Lemniscate keep-out zone of a through-silicon via and its area

Statement

A via of radius a whose thermal expansion differs from that of the substrate shifts the carrier mobility μ of a channel at distance r ≥ a from its axis by

Δμ/μ = ΠS (a/r)² cos 2θ.  (1)

Here S is the radial stress at the via wall and Π is the stress coefficient of the mobility. The angle θ runs from the channel direction to the line joining the via axis to the channel.

The keep-out zone is the part of the substrate in which |Δμ/μ| exceeds a limit η > 0. Put k = |ΠS|/η. For k ≤ 1 the zone is empty. For k > 1 its outer boundary lies on the curve

r = R √|cos 2θ|, with R = a√k,  (2)

a pair of lemniscates with four lobes in all. The lobes enclose the area

A = 2R² = 2a²|ΠS|/η,  (3)

which is the fraction 2/π of the circle with the same maximum radius R. The lobes meet on the axis and so overlap the via. Their part in the substrate has the area

A_out = 2a² [√(k² − 1) − arccos(1/k)].  (4)

Premises

(a) A single via, an infinitely long cylinder along z, is bonded to an unbounded substrate. The strain does not depend on z, and the stress vanishes far from the via.

(b) Via (index v) and substrate (index s) are isotropic and linearly elastic. Their bulk moduli K, shear moduli G and linear expansion coefficients α do not depend on temperature. Tensile stress is positive.

(c) The structure is free of stress at one temperature and is then cooled uniformly by ΔT, so that ΔT > 0 means cooling.

(d) Each channel is a point that carries the substrate stress at its position. Its resistivity responds to stress with cubic symmetry and at fixed carrier density, and the response is taken to first order.

(e) The z axis is the crystal direction [001]. All channels are parallel, either along [110] or along [100].

Problem 1. The stress around the via

Let ε_T = (α_v − α_s)ΔT be the thermal misfit. Show that the stress in the substrate is

σ_rr = −σ_θθ = S (a/r)², σ_zz = 0,  (5)

with

S = 3K_v G_s ε_T / (K_v + G_v/3 + G_s).  (6)

Solution. Measure displacements from the state of the freely cooled substrate. In this reference the via, if released, would shrink by the strain ε_T in every direction. The axial strain is zero in the distant substrate, and by premise (a) it is zero throughout. A radial displacement u(r) gives the strains ε_rr = u′ and ε_θθ = u/r. With λ = K − 2G/3, Hooke's law reads

σ_ij = λ(u′ + u/r) δ_ij + 2G ε_ij

in the substrate. In the via it has the additional term 3K_v ε_T δ_ij.

Radial equilibrium requires dσ_rr/dr + (σ_rr − σ_θθ)/r = 0. In each material this becomes

u″ + u′/r − u/r² = 0,

whose solutions are r and 1/r. The displacement is finite on the axis and continuous at the wall, and the distant stress vanishes. Hence u = Br in the via and u = Ba²/r in the substrate, with one constant B.

In the substrate u′ + u/r = 0. Therefore σ_zz = 0 and σ_rr = −σ_θθ = −2G_s B (a/r)², which is (5) with S = −2G_s B.

In the via the radial stress is uniform and equals 2(K_v + G_v/3)B + 3K_v ε_T. It must equal S at the wall. Inserting B = −S/(2G_s) gives

S = −(K_v + G_v/3) S/G_s + 3K_v ε_T,

and solving for S gives (6). A via that expands more than the substrate thus puts the wall under radial tension on cooling.

Problem 2. The mobility shift

Let π₁₁, π₁₂ and π₄₄ be the piezoresistance coefficients in the cubic axes 1, 2, 3. They are defined by Δρ₁₁/ρ = π₁₁σ₁₁ + π₁₂(σ₂₂ + σ₃₃), by Δρ₁₂/ρ = π₄₄σ₁₂ and by the cyclic counterparts, where ρ is the unstressed resistivity. Show that (1) holds with

Π = −π₄₄ for [110] channels, Π = −(π₁₁ − π₁₂) for [100] channels.  (7)

Solution. Let the channel sit at the polar angle ψ from [100], and write s = S(a/r)². Rotating (5) into the cubic axes gives

σ₁₁ = −σ₂₂ = s cos 2ψ, σ₁₂ = s sin 2ψ, σ₃₃ = 0.

The resistivity changes are then

Δρ₁₁/ρ = −Δρ₂₂/ρ = (π₁₁ − π₁₂) s cos 2ψ, Δρ₁₂/ρ = π₄₄ s sin 2ψ.

A current at the angle φ from [100] sees the change Δρ = Δρ₁₁ cos²φ + Δρ₂₂ sin²φ + 2Δρ₁₂ sin φ cos φ, so that

Δρ/ρ = s [(π₁₁ − π₁₂) cos 2ψ cos 2φ + π₄₄ sin 2ψ sin 2φ].

At fixed carrier density the resistivity is inversely proportional to the mobility, and to first order Δμ/μ = −Δρ/ρ. By definition ψ = θ + φ.

For a [110] channel φ = π/4. The first term vanishes and sin 2ψ = cos 2θ, which leaves Δμ/μ = −π₄₄ s cos 2θ. For a [100] channel φ = 0. The second term vanishes and Δμ/μ = −(π₁₁ − π₁₂) s cos 2θ. Both results have the form (1), with Π as in (7).

Problem 3. The contour

Show that the zone is empty for k ≤ 1 and that for k > 1 the contour |Δμ/μ| = η lies on the two lemniscates (2). Find the permitted directions at a distance r with a ≤ r < R.

Solution. By (1), the condition |Δμ/μ| > η is equivalent to

r² < a²k |cos 2θ|.  (8)

For k ≤ 1 the right side is at most a², so no point of the substrate satisfies (8). For k > 1, equality in (8) gives (2). The radius of this curve reaches its maximum R at θ = 0, π/2, π and 3π/2, and it falls to zero on the diagonals between these directions.

Take x = r cos θ along the channels and y = r sin θ across them. Multiplying r² = ±R² cos 2θ by r² gives

(x² + y²)² = ±R²(x² − y²).

The upper sign describes a lemniscate of Bernoulli with its two lobes along x. The lower sign describes the same curve turned by π/2. In the lobes along x the shift has the sign of ΠS, and in those along y it has the opposite sign.

At an angle δ from a diagonal, |cos 2θ| = |sin 2δ|. By (8), a channel at distance r is therefore permitted if its direction lies within

δ_max = (1/2) arcsin(r²/R²)  (9)

of one of the four diagonal directions.

Problem 4. The area of the lobes

Prove (3) and the fraction 2/π.

Solution. The area swept by the radius of a polar curve is (1/2)∫r² dθ. The lobe about θ = 0 extends from −π/4 to π/4, where cos 2θ ≥ 0. Its area is

(R²/2) ∫ cos 2θ dθ = (R²/4) [sin(π/2) − sin(−π/2)] = R²/2.

The four lobes are congruent and share no area. Together they enclose A = 2R² = 2a²k, which is (3).

The smallest circle about the via axis that contains the lobes has radius R and area πR². Hence

A/(πR²) = 2/π ≈ 0.637.

This ratio is independent of a, S, Π and η, because these quantities enter both areas through R².

Problem 5. The area taken from the substrate

Equation (1) applies for r ≥ a, while the lobes extend to the axis. For k > 1, prove (4). Show also that A_out is less than 2/π of the annulus a < r < R, and that its share of the annulus tends to 2/π as k → ∞.

Solution. The lobe about θ = 0 lies outside the via where k cos 2θ > 1, that is for |θ| < θ₀ with θ₀ = (1/2) arccos(1/k). Integrating from −θ₀ to θ₀, its area outside the via is

(a²/2) ∫ (k cos 2θ − 1) dθ = (a²/2)(k sin 2θ₀ − 2θ₀).

Since cos 2θ₀ = 1/k, we have k sin 2θ₀ = √(k² − 1). The four lobes therefore give A_out = 2a² g(k), with

g(k) = √(k² − 1) − arccos(1/k),

which is (4).

The annulus has the area π(R² − a²) = πa²(k − 1). The share of it taken by the zone is

f = (2/π) g(k)/(k − 1).  (10)

Now g(1) = 0, and for k > 1 the derivative g′(k) = √(k² − 1)/k is less than 1. Thus g(k) < k − 1 and f < 2/π. As k → ∞ the arccosine stays bounded and √(k² − 1)/(k − 1) → 1, so f → 2/π.

Problem 6. A tungsten via beside p-channel devices

A tungsten via of radius a = 2 µm stands among p-channel devices aligned with [110]. The permitted mobility shift is η = 1 %.

For tungsten use the compiled room-temperature constants C₁₁ = 522.39 GPa, C₁₂ = 204.37 GPa and C₄₄ = 160.58 GPa (Blaschke), and the compiled expansion coefficient α_v = 4.5 ppm/K (Kaye and Laby). Treat the via as isotropic, with the Voigt averages K_v = (C₁₁ + 2C₁₂)/3 and G_v = (C₁₁ − C₁₂ + 3C₄₄)/5. By premise (b), hold these values fixed during cooling.

The substrate is a model semiconductor with the assumed values G_s = 60 GPa and α_s = 2.5 ppm/K. Its p-channels have the assumed coefficient π₄₄ = 1.2 GPa⁻¹, and the assumed cooling from the stress-free state is ΔT = 400 K.

For this model, find the reach and area of the keep-out zone and compare it with the circular zone. Then decide where a device may stand at r = 5 µm.

Solution. The tungsten moduli are K_v = 310 GPa and G_v = 160 GPa, and the misfit is ε_T = 8.00 × 10⁻⁴. Equation (6) gives a tensile wall stress

S = 105 MPa.

By (7), Π = −π₄₄, so ΠS = −0.127. This product is negative: the hole mobility falls in the two lobes along the channel direction and rises in the two lobes across it.

The ratio k = 12.7 exceeds 1, so a keep-out zone exists. By (2) it reaches

R = 7.12 µm

from the axis, which is 5.12 µm from the wall.

The distance r = 5 µm lies between a and R. There (1) gives a shift of −2.03 % at θ = 0 and of +2.03 % at θ = π/2, and both exceed the limit in magnitude. By (9), a device at this distance is permitted within 14.8° of a diagonal. A circular zone of radius R would exclude it in every direction.

By (3) the four lobes enclose

A = 101 µm²,

against πR² = 159 µm² for the circle, in the ratio 2/π. With the via cross-section removed from both, (4) gives

A_out = 89.0 µm²,

against 147 µm² for the annulus, a share f = 0.608 in agreement with (10). At the same limit of 1 %, the lemniscate zone of this model leaves 57.5 µm² more substrate free for p-channel devices than the circular zone does.

Equations (3) and (4) extend this comparison to other limits η, and the figure shows the four areas on logarithmic axes for the same via, with a = 2 µm and |ΠS| = 0.127 held fixed. The lobes and the circle both scale as 1/η and keep the ratio 2/π, and for a tight limit the removal of the via cross-section changes them little. As η grows toward |ΠS|, where the zone vanishes, A_out falls faster than the area of the annulus, so its share f drops well below 2/π.

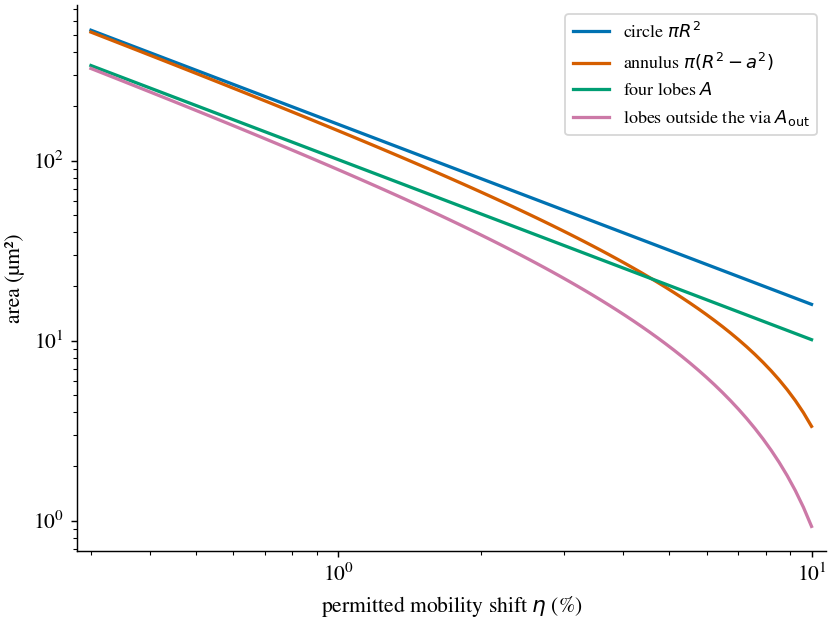

